Dear colleague,

Along an isoelectronic sequence, the oscillator strength f of a line that changes the principal quantum number n tends to a constant, and its decay rate A grows as Z⁴. For a line with Δn = 0, f falls as 1/Z and A grows as Z. I shall derive this for you twice and find the coefficients for the 3s–3p line of the eleven-electron ions from Mg⁺ to Fe¹⁵⁺, with 3s–4p as the example for Δn ≠ 0.

COMMON GROUND

I use Hartree atomic units and write α for the fine-structure constant. Electron i has the position vector xᵢ, of length rᵢ, and the momentum pᵢ. The Hamiltonian is

H = Σᵢ (pᵢ²/2 − Z/rᵢ) + V,   (1)

where V is the sum of 1/|xᵢ − xⱼ| over all pairs and the nuclear charge Z is a continuous parameter. A line joins a lower term a, of weight g, to an upper term b, of weight g′, at ω = E(b) − E(a). Its strength S is the sum of |⟨b|D|a⟩|², with D = Σᵢ xᵢ, over the orbital and spin projections of both terms. The electric-dipole absorption oscillator strength and the spontaneous rate from b to a are

f = 2ωS/(3g),   A = 4α³ω³S/(3g′).   (2)

For ²S–²P we have g = 2 and g′ = 6, so you should read f as the sum over the doublet.

Without V, each electron has the energy −Z²/(2n²). Lifting an electron out of the core 1s²2s²2p⁶ costs at least Z²(1/8 − 1/18), more than the Z²/18 that binds the eleventh electron. Every level below the ionization threshold is therefore the closed core plus one nl electron. Since V conserves orbital angular momentum and spin, it cannot mix the degenerate states of one n, and each of our states starts from a single determinant.

For unit charge the normalized radial functions, multiplied by r, are

P(1s) = 2r exp(−r)
P(2s) = r(1 − r/2) exp(−r/2)/√2
P(2p) = r² exp(−r/2)/(2√6)
P(3s) = 2r(1 − 2r/3 + 2r²/27) exp(−r/3)/(3√3)
P(3p) = 8r²(1 − r/6) exp(−r/3)/(27√6)
P(4p) = √(5/3) r²(1 − r/4 + r²/80) exp(−r/4)/16.

I write ρ(c,v;r) for the product P(c)P(v); radial integrals run from 0 to ∞. The determinants for ns and n′p differ in one orbital, so a one-electron vector operator connects them through that orbital alone. Each of the three p orbitals contributes a third of the squared radial integral, and there are two spin projections, so the summed square is twice the squared radial integral.

FIRST ROUTE: PERTURBATION THEORY IN 1/Z

Substitute xᵢ = ξᵢ/Z. The Hamiltonian becomes Z²(H₀ + V/Z), where H₀ describes independent electrons around a unit charge and V is now written in the ξᵢ. Neither operator contains Z, so Rayleigh–Schrödinger theory gives

E = Z²E₀ + ZE₁ + E₂ + …,   |a⟩ = |a₀⟩ + |a₁⟩/Z + …,

with E₁ = ⟨a₀|V|a₀⟩ and |a₁⟩ = Σ |m⟩⟨m|V|a₀⟩/(E₀ − E₀(m)). The sum covers the eigenstates m of H₀ with a different energy, continuum included, and the same holds for b.

The dipole operator carries one factor 1/Z, so ⟨b|D|a⟩ = D₀/Z + D₁/Z² + …, with D₀ = ⟨b₀|Σξᵢ|a₀⟩ and D₁ = ⟨b₁|Σξᵢ|a₀⟩ + ⟨b₀|Σξᵢ|a₁⟩. Writing Δₖ = Eₖ(b) − Eₖ(a), we have

ω = Z²Δ₀ + ZΔ₁ + Δ₂ + …,   S = S₀/Z² + S₁/Z³ + …,

where S₀ and S₁ are the sums of |D₀|² and 2 Re(D₀*·D₁) over projections. Insertion in (2) gives

f = f₀ + f₁/Z + …,
f₀ = 2Δ₀S₀/(3g),   f₁ = 2(Δ₁S₀ + Δ₀S₁)/(3g).   (3)

For a jump from n to n′, Δ₀ = (1/n² − 1/n′²)/2. With ≃ denoting the leading term at large Z, a line with n′ ≠ n and S₀ ≠ 0 has

f ≃ f₀,   A ≃ 4α³Δ₀³S₀Z⁴/(3g′).   (4)

For n′ = n, Δ₀ vanishes, which removes f₀ and also removes S₁ from f₁. Provided Δ₁ and S₀ are nonzero,

f ≃ 2Δ₁S₀/(3gZ),   A ≃ 4α³Δ₁³S₀Z/(3g′).   (5)

For our lines S₀ = 2d², with d = ∫ ρ(ns,n′p;r) r dr. Integration term by term, with ∫ rᵐ exp(−βr) dr = m!/βᵐ⁺¹, gives d = −9√2 for 3s–3p, so S₀ = 324. For 3s–4p it gives d = 5.469, and with Δ₀ = 7/288 equation (4) becomes

f ≃ 2Δ₀d²/3 = 0.4847,   A ≃ Z⁴ × 3.07 × 10⁶ s⁻¹.

It remains to find Δ₁ for 3s–3p. The repulsion within the core cancels in the difference, leaving Δ₁ = U(3p) − U(3s), where U(v) is the repulsion between the valence orbital v and the core. Expand 1/|xᵢ − xⱼ| in multipoles and sum over the closed subshells c. With angular momenta l for v and l′ for c,

U(v) = Σ (4l′ + 2)[F⁰(c,v) − ½ Σₖ η(l,k,l′) Gᵏ(c,v)],
F⁰(c,v) = ∬ ρ(c,c;r) ρ(v,v;s) dr ds/max(r,s),
Gᵏ(c,v) = ∬ ρ(c,v;r) ρ(c,v;s) min(r,s)ᵏ dr ds/max(r,s)ᵏ⁺¹.

Here η is the squared 3j symbol with zero projections: 1 for (0,0,0), 1/3 for any ordering of (0,1,1), and 2/15 for (1,2,1). Thus

U(3s) = 2F⁰(1s,3s) + 2F⁰(2s,3s) + 6F⁰(2p,3s) − G⁰(1s,3s) − G⁰(2s,3s) − G¹(2p,3s),
U(3p) = 2F⁰(1s,3p) + 2F⁰(2s,3p) + 6F⁰(2p,3p) − G¹(1s,3p)/3 − G¹(2s,3p)/3 − G⁰(2p,3p) − 2G²(2p,3p)/5.

Splitting each double integral at r = s leaves polynomials times exponentials, with these values:

c, v      F⁰          exchange
1s, 3s    0.099487    G⁰ = 0.005768
2s, 3s    0.084114    G⁰ = 0.007476
2p, 3s    0.086756    G¹ = 0.009422
1s, 3p    0.108826    G¹ = 0.013596
2s, 3p    0.090012    G¹ = 0.008493
2p, 3p    0.093944    G⁰ = 0.009909, G² = 0.011325

They give U(3s) = 0.86507 and U(3p) = 0.93954, so Δ₁ = 0.07447 and 3p lies above 3s. Equation (5) then gives for 3s–3p

f ≃ 108Δ₁/Z = 8.04/Z,   A ≃ 72α³Δ₁³Z = Z × 4.78 × 10⁸ s⁻¹.   (6)

With the core 1s² alone, the same steps give for the three-electron line 1s²2s–1s²2p the values S₀ = 54 and Δ₁ = 0.0707, hence f ≃ 18Δ₁/Z = 1.27/Z.

SECOND ROUTE: THEOREMS FOR EIGENSTATES AND A CONSERVED VECTOR

I now drop the series. I suppose instead that, as Z → ∞, the states viewed on the length scale 1/Z tend to the determinants, and that the scaled energies and matrix elements tend to the corresponding hydrogenic values.

Let N be the expectation value of the nuclear attraction in an eigenstate of (1). The Hellmann–Feynman theorem gives Z dE/dZ = N, and the virial theorem gives 2E = N + ⟨V⟩. Eliminating N,

d(E/Z²)/dZ = −⟨V⟩/Z³.

Define w(Z) = (⟨b|V|b⟩ − ⟨a|V|a⟩)/Z, which has a finite limit because V is an inverse length. Subtract the equations for the two terms and integrate inward from infinite charge, where ω/Z² equals the hydrogenic interval Δ₀:

ω = Z²Δ₀ + Z² ∫ w(Z′) dZ′/Z′²,   Z′ from Z to ∞.   (7)

The weight Z/Z′² integrates to one over this range, so the last term is Z times a mean of w over the charges above Z. Hence ω ≃ Z²Δ₀ for Δn ≠ 0, and ω ≃ Z w(∞) for Δn = 0.

For Δn ≠ 0 I obtain the dipole element from the force. The forces between electrons cancel in pairs, so [H,[H,D]] = Z Σᵢ xᵢ/rᵢ³, and

ω²⟨b|D|a⟩ = Z⟨b|Σᵢ xᵢ/rᵢ³|a⟩.

The right side grows as Z³, with the radial integral B = ∫ ρ(ns,n′p;r) dr/r². Therefore S ≃ 2B²/(Δ₀⁴Z²), and (2) gives

f ≃ 2B²/(3Δ₀³),   A ≃ 4α³B²Z⁴/(9Δ₀).

For 3s–4p, B = 0.003231, so f ≃ 0.4847 and A ≃ Z⁴ × 3.07 × 10⁶ s⁻¹, as on the first route.

For Δn = 0 these expressions would divide by zero, so I use the symmetry of the one-electron Hamiltonian h = p²/2 − 1/r. With L = x × p, the Runge–Lenz vector

M = (p × L − L × p)/2 − x/r = xp² − (x·p)p + ip − x/r

commutes with h and obeys Pauli's relation M² = 1 + 2h(L² + 1). Take K = x(x·p) − 2r²p. From i[h,x] = p and i[h,p] = −x/r³, the product rule gives

i[h,K] = xp² − 3(x·p)p + 5ip + x/r = 3M − 2(hx + xh).

Between two states of the same shell the commutator vanishes and h equals −1/(2n²), so within the shell x = −(3/2)n²M. Because M is a conserved vector, it takes ns into the np states of that shell and no others. The sum of |⟨np|M|ns⟩|² over the three p orbitals is thus ⟨ns|M²|ns⟩ = 1 − 1/n². Restoring the length scale 1/Z and the two spin projections,

S ≃ 9n²(n² − 1)/(2Z²).   (8)

This gives 54/Z² for n = 2 and 324/Z² for n = 3 without a radial integral. With ω ≃ Z w(∞), equation (2) gives for 3s–3p the leading terms f ≃ 108w(∞)/Z and A ≃ 72α³w(∞)³Z.

I find w(∞) in momentum space, where the Coulomb interaction is 4π/q². The repulsion of two distributions is then 2/π times the integral over q, from 0 to ∞, of the direction-averaged product of one Fourier transform with the conjugate of the other. Define, with the spherical Bessel functions jₖ,

tₖ(c,v) = ∫ ρ(c,v;r) jₖ(qr) dr.

Each tₖ needed is a rational function of q, obtained from

∫ rᵏ⁺¹ exp(−βr) jₖ(qr) dr = k!(2q)ᵏ/(β² + q²)ᵏ⁺¹

by applying −∂/∂β once for each further power of r. The transform of the core density is

C = 2t₀(1s,1s) + 2t₀(2s,2s) + 6t₀(2p,2p) = 32/(4 + q²)² + 4(1 − q²)(2 − q²)/(1 + q²)⁴.

With y = 9q²/4, the jump changes the transform of the spherically averaged valence density by

Q = t₀(3p,3p) − t₀(3s,3s) = y(6 − 29y + 36y² − 9y³)/[3(1 + y)⁶].

Exchange contributes X(v), the sum of |⟨c|exp(iq·x)|v⟩|² over the five core orbitals with the spin of v, averaged over the orientations of v. The plane-wave expansion gives the element t₀ between s orbitals and i√3 t₁ between s and a p orbital along q. Between like-oriented p orbitals it gives t₀ − 2t₂ along q and t₀ + t₂ for each of the two transverse directions. Hence

X(3s) = t₀(1s,3s)² + t₀(2s,3s)² + 3t₁(2p,3s)²,
X(3p) = t₁(1s,3p)² + t₁(2s,3p)² + t₀(2p,3p)² + 2t₂(2p,3p)².

The repulsion within the core cancels between the two terms, leaving

w(∞) = (2/π) ∫ [CQ − X(3p) + X(3s)] dq = 0.073604 − 0.021802 + 0.022666 = 0.07447.

This equals Δ₁, so the second route also yields (6). Along your sequence the leading terms (6) are:

ion       Z     f₁/Z     72α³Δ₁³Z in s⁻¹
Mg⁺       12    0.670    5.73 × 10⁹
Si³⁺      14    0.574    6.69 × 10⁹
S⁵⁺       16    0.503    7.64 × 10⁹
Ca⁹⁺      20    0.402    9.55 × 10⁹
Fe¹⁵⁺     26    0.309    1.24 × 10¹⁰

WHAT EACH ROUTE ASSUMES

Both routes take the nonrelativistic Hamiltonian (1), with a fixed point nucleus, and the electric-dipole formulas (2); the limit Z → ∞ is taken within that model. Both use a single limiting determinant for each state, which the closed core secures here. The stated powers of Z require a nonzero limiting dipole element and, for Δn = 0, a nonzero limiting difference of repulsions.

The first route assumes that the scaled energies and dipole elements are power series in 1/Z near 1/Z = 0. In return it gives the form of every order. By (3), the 1/Z term of f for 3s–4p needs S₁; for 3s–3p the next term is (Δ₁S₁ + Δ₂S₀)/(3Z²). I have evaluated neither S₁ nor Δ₂.

The second route assumes normalizable eigenstates that vary differentiably with Z, and the existence of the scaled limits. It uses the Coulomb form of the potentials in the virial theorem and in the conservation of M. It gives the leading terms without a series. If you add the premise that the limits are approached with errors of order 1/Z, then (7) and the dipole elements give f = f₀ + O(1/Z) for Δn ≠ 0 and f = f₁/Z + O(1/Z²) for Δn = 0.

The 3s–4p line keeps a finite oscillator strength, f₀ = 0.4847, at infinite charge, whereas the two lines with Δn = 0 lose theirs, as 8.04/Z for 3s–3p and 1.27/Z for the three-electron 2s–2p line. The figure shows you these leading terms against 1/Z, from zero to the nuclear charge of Mg⁺. The 3s–4p curve is flat because I keep only its intercept and have not evaluated its 1/Z term.

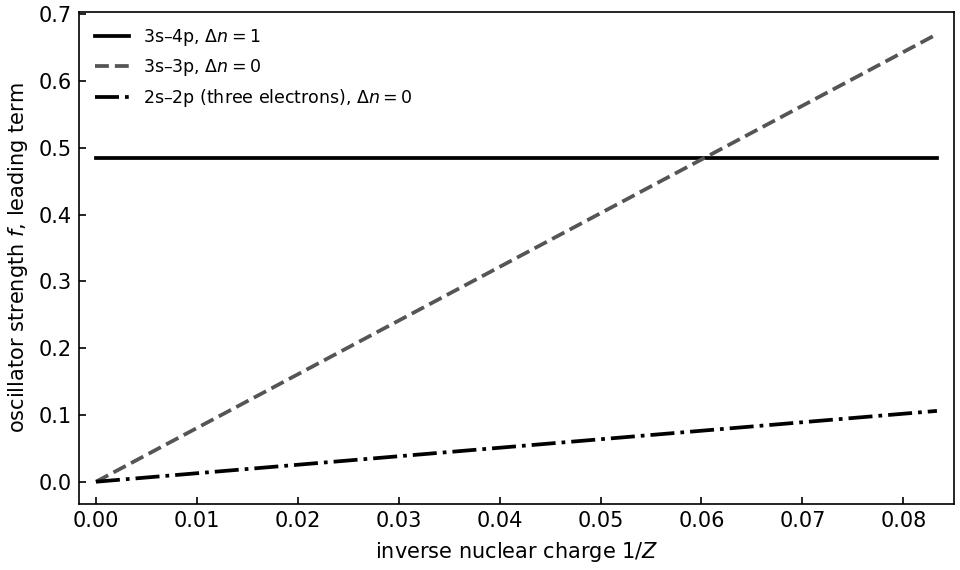

Neither route bounds the remainder at a given Z, so you should read the table as leading terms and not as the values for those ions. The 3s binding energy shows that a remainder can dominate in this range. Its first two terms, Z²/18 − ZU(3s), have a negative sum below Z = 15.6, whereas Zhislin's theorem makes every positive ion of (1) bound. At Mg⁺ the remainder of that series therefore outweighs the sum of the two terms kept.

What both routes fix for the Hamiltonian (1) is the intercept at 1/Z = 0: for 3s–3p, Zf tends to 8.04 and A/Z tends to 4.78 × 10⁸ s⁻¹.